The dipole polarizability $\alpha(i\omega)$ of a one-electron atom fixes its mean excitation energy $I$, the strength-weighted geometric mean of the dipole excitation energies. These curves sum the exact nonrelativistic bound and continuum spectra, with the nucleus fixed. Since $\omega\alpha\,d\omega=\omega^2\alpha\,d\ln\omega$, areas on this logarithmic axis are the integrals that determine $\ln I$; one decade at unit height counts as $\ln 10$.

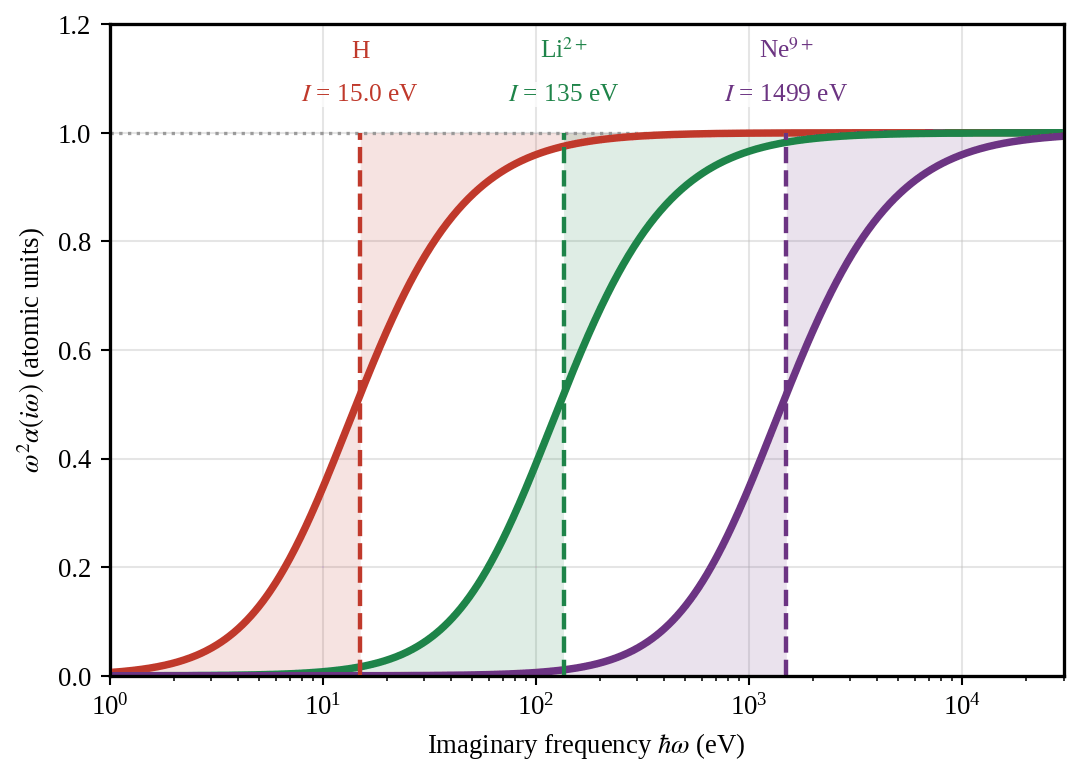

**Red shading, either side of the dashed line.** The two areas are equal once continued beyond the frame. Replace the curve by a unit step at $I$: what the step loses on the left it regains on the right. This balance defines $I$ graphically.

**Red curve, at 100 eV.** Stop the integral here and the sliver up to the dotted line is lost. Its height is about 0.04. Each transition's share of that gap falls no faster than $\omega^{-2}$, so the lost area is at least half the height: $\ln I$ comes out too low by at least 0.02.

**Between the red and green curves.** Each curve alone encloses an infinite area, because each settles at 1. The area between them is finite: $\ln(135/15)=\ln 9\approx2.20$. This is the subtraction that regulates the integral. Any reference curve with the same plateau and a known mean energy will do; the enclosed area, with its sign, carries you from that energy to the unknown $I$.

**Red curve, at heights 0.2 and 0.8.** Divide the two frequencies. A single transition, $\omega^2/(\omega^2+w^2)$ with energy $w$, would give exactly 4. The excess you find is the spread of hydrogen's spectrum, which a one-transition reference leaves for the integral to handle.

**Purple curve, against the red.** Slide one onto the other. Nuclear charge $Z$ multiplies every excitation energy by $Z^2$ and leaves the strengths alone, so only the position changes: two decades for $Z=10$.